# Shot-noise voltage of a small floating patch

> **Statement.** A floating patch of capacitance $C$ collects singly charged ions at a fixed mean rate and electrons at a retarded Maxwellian rate. If $e/C\ll T_e$, with $T_e$ in volts, its steady voltage variance is
> $$\sigma_V^2=\frac{eT_e}{C},$$
> whatever the plasma flux.

The comments below take the statement phrase by phrase.

## 1. "A floating patch of capacitance $C$"

The patch is an equipotential conductor. Its potential $V$ is measured from the plasma potential, so a patch that repels electrons has $V<0$. The plasma and every other nearby conductor are held at constant potentials. The charge on the patch is then linear in $V$ with slope $C$, and one added elementary charge $+e$ changes the potential by
$$q=\frac{e}{C}.$$

Floating means that charge reaches the patch from the plasma alone. There is no leakage through the dielectric and no secondary emission, and each arriving carrier leaves its charge on the patch. An ion therefore makes the step $V\to V+q$, and an electron makes the step $V\to V-q$.

## 2. "$T_e$ in volts"

Let $\Theta$ be the thermodynamic electron temperature. The convention is
$$T_e=\frac{k_B\Theta}{e}.$$
Hence $eT_e/C=k_B\Theta/C$. The unit is also right: $e/C$ is a voltage and $T_e$ is a voltage, so the product is a voltage squared.

## 3. "A retarded Maxwellian rate"

The factor $\exp(V/T_e)$ follows from three premises. The plasma electrons are Maxwellian with density $n_0$. They cross to the patch without collisions, in a potential that is static during the crossing. Every orbit that arrives at the patch traces back to the plasma.

By Liouville's theorem the distribution function is constant along an orbit. An electron that arrives with speed $u$ had the kinetic energy $m_eu^2/2+e|V|$ in the plasma. At the surface, for velocities directed towards it,
$$f(\mathbf u)=n_0\left(\frac{m_e}{2\pi k_B\Theta}\right)^{3/2}\exp\left(-\frac{m_eu^2}{2k_B\Theta}\right)\exp\left(\frac{V}{T_e}\right).$$

The flux is the integral of $u_zf$ over $u_z>0$, where $u_z$ is the velocity component into the surface. The two transverse Gaussian integrals each give 1, and the normal one gives $\sqrt{k_B\Theta/(2\pi m_e)}$. For a patch of area $A$ the electron arrival rate is therefore
$$\mu(V)=\nu_{e0}\,e^{V/T_e},\qquad \nu_{e0}=An_0\sqrt{\frac{k_B\Theta}{2\pi m_e}}.$$

The potential between plasma and patch need not vary along one direction only. The argument uses the energy of the orbit, not its shape.

## 4. "Ions at a fixed mean rate"

The ion flux $\Gamma$ is taken as independent of the patch potential. Ion arrivals form a Poisson process of rate
$$\nu=\Gamma A.$$

The floating potential $V_f$ is defined by equal rates, $\mu(V_f)=\nu$. This gives
$$V_f=-T_e\ln\frac{\nu_{e0}}{\nu},$$
which is negative when $\nu_{e0}>\nu$, as is assumed here. With $v=V-V_f$ the electron rate becomes
$$\mu=\nu\,e^{v/T_e}.$$
The electron density and mass have now been absorbed into $V_f$.

## 5. In what sense the arrivals are independent

The electron arrival rate is not constant: it depends on $v$, and $v$ depends on all earlier arrivals. The premise is conditional independence: given the present $v$, the next short interval $dt$ brings an ion with probability $\nu\,dt$ and an electron with probability $\mu(v)\,dt$, regardless of the earlier history. The probability of two arrivals is of order $dt^2$.

This feedback is essential. Suppose that both rates were fixed at $\nu$. The net number of charges would be the difference of two independent Poisson counts, each of variance $\nu t$. The voltage variance added in a time $t$ would be $2q^2\nu t$, which grows without bound, and no steady variance would exist.

## 6. The ladder of charge states

The charge changes in whole units of $e$, whereas $V_f$ can lie between two allowed potentials. Number the allowed states by the integer $n$ and write
$$v_n=qx_n,\qquad x_n=n+a,\qquad 0\le a<1.$$
The offset $a$ records where the floating potential lies between the rungs. The dimensionless step size is
$$\delta=\frac{q}{T_e}=\frac{e}{CT_e},$$
and the electron rate in state $n$ is $\mu_n=\nu e^{\delta x_n}$. This exponential law is used on every rung; comment 14 evaluates the weight at the plasma potential, where retardation ends.

Let $p_n$ be the probability of state $n$. State $n$ is entered from $n-1$ by an ion and from $n+1$ by an electron. It is left by either kind of arrival. Hence
$$\frac{dp_n}{dt}=\nu p_{n-1}+\mu_{n+1}p_{n+1}-(\nu+\mu_n)p_n.$$

## 7. Why each pair of neighbouring states balances

Define the net probability flow from $n$ to $n+1$,
$$J_n=\nu p_n-\mu_{n+1}p_{n+1}.$$
The rate equation is then $dp_n/dt=J_{n-1}-J_n$. A steady state requires $J_n$ to have the same value for all $n$. This alone does not make the value zero.

The missing step uses the lower end of the ladder. As $n\to-\infty$, normalisation forces $p_n\to0$, while $\nu$ is constant and $\mu_{n+1}\to0$. Thus $J_n\to0$ there. Since $J_n$ is the same everywhere, it vanishes everywhere, and
$$\frac{p_{n+1}}{p_n}=\frac{\nu}{\mu_{n+1}}=e^{-\delta(x_n+1)}.$$

## 8. The steady distribution in closed form

The ratio is satisfied by
$$p_n=\frac1Z\exp\left[-\frac{\delta}{2}\left(x_n+\frac12\right)^2\right],$$
where $Z$ normalises the sum. To verify this, subtract the squares:
$$\left(x_n+\frac32\right)^2-\left(x_n+\frac12\right)^2=2x_n+2.$$
Multiplication by $-\delta/2$ gives the exponent $-\delta(x_n+1)$, as required. Neighbour ratios fix all the $p_n$ up to one common factor, so this is the only normalised steady solution.

The distribution is a Gaussian sampled at the allowed charges. Its envelope is centred at $x=-1/2$, that is, at $v=-q/2$. The shift arises because an electron leaving state $n+1$ meets the potential $v_{n+1}$, while an ion leaving state $n$ arrives at the fixed rate $\nu$. The ratio contains the endpoint potential $v_{n+1}$ rather than the midpoint between $v_n$ and $v_{n+1}$.

If the electron rate were instead evaluated at the midpoint of its own voltage step, $x_n$ in $\mu_n$ would be replaced by $x_n-1/2$. The envelope would then be centred at $x=0$ with the same coefficient $\delta/2$. The choice moves the centre and leaves the width of the envelope unchanged.

## 9. From a sampled Gaussian to its variance

A continuous Gaussian with exponent $-\delta y^2/2$ has variance $1/\delta$. Here the variable takes the discrete values $y_n=n+b$, with $b=a+1/2$, so the replacement of sums by integrals needs a proof. Poisson's summation formula, applied to the Gaussian, supplies it:
$$Z=\sum_n e^{-\delta(n+b)^2/2}=\sqrt{\frac{2\pi}{\delta}}\,S,$$
$$S=1+2\sum_{k\ge1}\epsilon_k\cos(2\pi kb),\qquad \epsilon_k=e^{-2\pi^2k^2/\delta}.$$

Both moments follow by differentiation. Differentiating the original sum with respect to $b$ brings down $-\delta y_n$, so
$$\langle y\rangle=-\frac1\delta\frac{\partial\ln Z}{\partial b}=\frac{4\pi}{\delta S}\sum_{k\ge1}k\,\epsilon_k\sin(2\pi kb).$$
Differentiating with respect to $\delta$ brings down $-y_n^2/2$, so
$$\langle y^2\rangle=-2\frac{\partial\ln Z}{\partial\delta}=\frac1\delta-\frac{8\pi^2}{\delta^2S}\sum_{k\ge1}k^2\epsilon_k\cos(2\pi kb).$$

As $\delta\to0$, each $\epsilon_k$ vanishes faster than any power of $\delta$, and the sums over $k$ are bounded by a constant times $\epsilon_1$. Therefore $S\to1$, $\langle y\rangle\to0$ and $\delta\langle y^2\rangle\to1$. The variance of $y$ is $\langle y^2\rangle-\langle y\rangle^2$, which tends to $1/\delta$ in the sense that their ratio tends to 1. Since $v=q(y-1/2)$, the constant shift drops out of the variance and
$$\sigma_V^2=\frac{q^2}{\delta}=qT_e=\frac{eT_e}{C}.$$
This is the stated result.

## 10. "If $e/C\ll T_e$"

The condition is $\delta\ll1$. It makes one charge step small compared with $T_e$. It also makes the standard deviation small compared with $T_e$, because
$$\frac{\sigma_V}{T_e}=\sqrt\delta.$$
In numbers of charges the standard deviation is $1/\sqrt\delta$, so many charge states are then occupied.

For the variance alone the condition is sufficient but stronger than needed. Take $\delta=1$ and $a=0$, so that a single charge shifts the potential by the full $T_e$. The values $y_n$ are then symmetric about zero and $\langle y\rangle=0$. Direct summation gives a variance that exceeds $eT_e/C$ by the fraction 2.1 × 10⁻⁷. The correction in comment 9 gives the same value through its first term, $8\pi^2e^{-2\pi^2}$.

The two curves lie together at the value 1 until $\delta$ is well above 1, and then part: the one for $a=0$ rises and the one for $a=1/2$ falls. They show the variance from direct summation over the distribution of comment 8, divided by $eT_e/C$, as a function of $\delta$. The offset is held fixed along each curve, with the floating potential on a rung for $a=0$ and midway between two rungs for $a=1/2$.

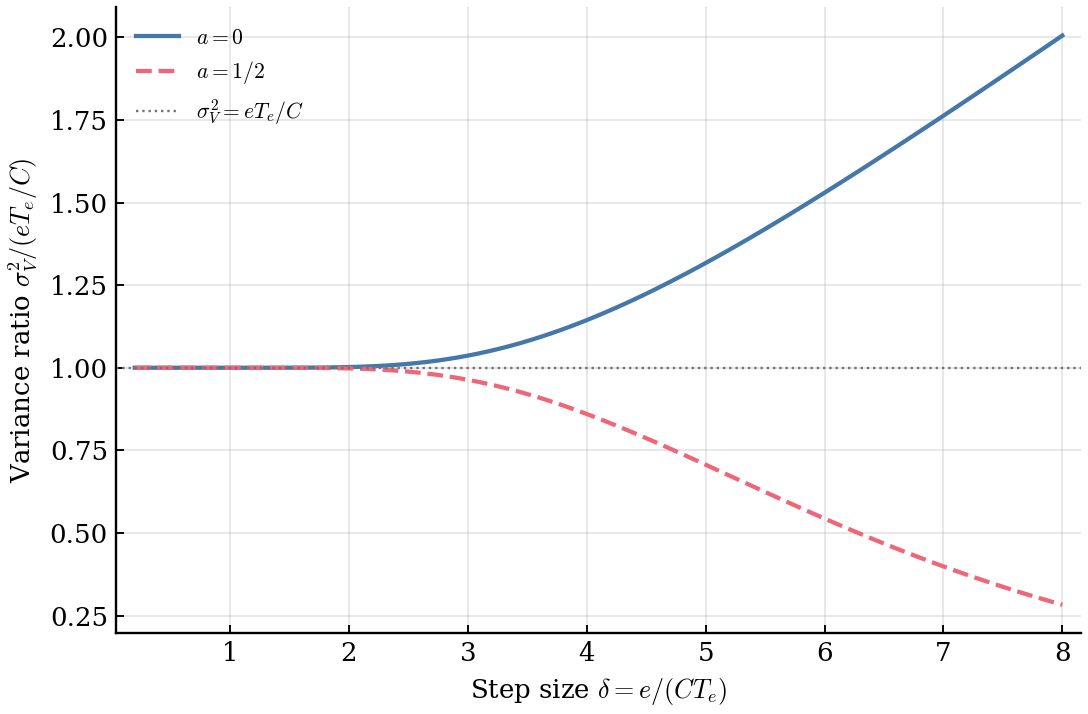

The condition has a second use: it permits the electron current to be linearised, as in the next comment.

## 11. Where the factor 2 goes

A shorter route finds the variance from the balance between noise and restoring current. In state $v$ the mean rate of change of $v^2$ is
$$\nu[(v+q)^2-v^2]+\mu[(v-q)^2-v^2]=2qv(\nu-\mu)+q^2(\nu+\mu).$$
In the steady state its average is zero. The mean arrival rates must also balance, $\langle\mu\rangle=\nu$, since otherwise the mean charge would drift. Thus
$$\left\langle v\left(e^{v/T_e}-1\right)\right\rangle=q.$$

No linearisation has been made so far. For $\delta\ll1$ the distribution has a width $T_e\sqrt\delta$, and the exponential may be expanded. The first term gives $\langle v^2\rangle/T_e$. The next two contain $\langle v^3\rangle/(2T_e^2)$ and $\langle v^4\rangle/(6T_e^3)$. For the Gaussian of comment 8, with mean $-q/2$ and variance $qT_e$, these moments are $-3q^2T_e/2$ and $3q^2T_e^2$ to leading order. Both terms are of order $q\delta$, so to leading order
$$\langle v^2\rangle=qT_e.$$
The squared mean, $q^2/4$, is smaller than this by the factor $\delta/4$, so $qT_e$ is also the variance to leading order.

Two factors of 2 cancel in this balance. Ions and electrons contribute equal noise, $q^2\nu$ each, for a total of $2q^2\nu$. The restoring drift $-q\nu v/T_e$ reduces the mean square at the rate $2q\nu\langle v^2\rangle/T_e$. Counting the noise of one species alone would halve the variance.

## 12. "Whatever the plasma flux"

Both rates, $\nu$ and $\mu_n=\nu e^{\delta x_n}$, are proportional to $\nu$. Dividing the rate equation by $\nu$ leaves an equation in the scaled time $\nu t$, whose steady solution contains no $\nu$. A larger flux brings more noise and a proportionally stronger restoring current.

If the ion flux and $\nu_{e0}$ change by different factors, $V_f$ moves. This changes the centre of the distribution and the offset $a$, but for $\delta\ll1$ it leaves the variance at $eT_e/C$.

The flux does set the speed of the fluctuations. To leading order in $\delta$ the mean deviation obeys
$$\frac{d\langle v\rangle}{dt}=-\frac{\langle v\rangle}{\tau},\qquad \tau=\frac{T_e}{q\nu}=\frac{CT_e}{e\Gamma A}.$$
The same decay applies after any given starting value with $|v|\ll T_e$. The steady distribution has the width $T_e\sqrt\delta\ll T_e$, so to leading order the covariance of two readings a time $t$ apart is $\sigma_V^2e^{-|t|/\tau}$. Its one-sided spectral density, defined for frequencies $f\ge0$, is
$$S_V(f)=4\int_0^\infty\sigma_V^2e^{-t/\tau}\cos(2\pi ft)\,dt=\frac{4T_e^2/\nu}{1+(2\pi f\tau)^2}.$$

The low-frequency value $4T_e^2/\nu$ falls as the flux rises, while the bandwidth grows in proportion to the flux. The integral over all $f\ge0$ is
$$\frac{4T_e^2}{\nu}\,\frac{1}{4\tau}=qT_e,$$
so the flux cancels here too.

## 13. "Singly charged", and why no ion temperature appears

Let each ion carry $Ze$ and keep the ion arrival rate $\nu$. Current balance now requires electrons at the rate $Z\nu$. The noise term becomes $q^2(Z^2\nu+Z\nu)$, and the restoring term becomes $2qZ\nu\langle v^2\rangle/T_e$. For $Zq\ll T_e$ their balance gives
$$\sigma_V^2=\frac{1+Z}{2}\,\frac{eT_e}{C}.$$
The stated result is the case $Z=1$.

In that case the mean electrostatic energy of the fluctuation is $C\sigma_V^2/2=k_B\Theta/2$. This has the form of equipartition at the electron temperature, although the ions were never assumed to be thermal. The ions enter through their charge and their Poisson counting statistics. Their energy does not enter, because their arrival rate was taken as independent of $V$. The electron temperature enters through the slope $d\mu/dv=\nu/T_e$ at the floating potential.

## 14. The result in numbers: a square pad on oxide

Consider a square pad of side $L=$ 1000 nm on a model SiO₂ layer of thickness $d=$ 100 nm, over a conducting substrate at fixed potential. The electron temperature is 3 V. The relative permittivity is an assumed parameter, $\varepsilon_r=$ 4. The model uses the parallel-plate capacitance alone:
$$C=\frac{\varepsilon_r\varepsilon_0L^2}{d}.$$

The steps are as follows.

- The capacitance is 3.54 × 10⁻¹⁶ F.
- One elementary charge shifts the potential by $q=e/C=$ 0.452 mV.
- The small parameter is $\delta=q/T_e=$ 1.51 × 10⁻⁴, so the condition $e/C\ll T_e$ is met.
- The variance is $eT_e/C=$ 0.00136 V².
- The standard deviation is $\sigma_V=$ 36.8 mV, which corresponds to 81.4 elementary charges.

For the time scale, take an assumed ion flux of 10¹⁵ cm⁻² s⁻¹. The pad then receives $\nu=$ 1.00 × 10⁷ ions per second, and the correlation time is $\tau=$ 6.63 × 10⁻⁴ s. Doubling the flux halves $\tau$ and leaves $\sigma_V$ unchanged.

The use of the exponential law on every rung can be examined with an assumed floating potential 15 V below the plasma potential. Relative to its maximum, the Gaussian envelope at the plasma potential is $e^{-X}$, with
$$X=\frac{(|V_f|+q/2)^2}{2\sigma_V^2}.$$
Here $X=$ 8.29 × 10⁴. In this model the pad's potential therefore fluctuates about its floating value with a standard deviation of 36.8 mV.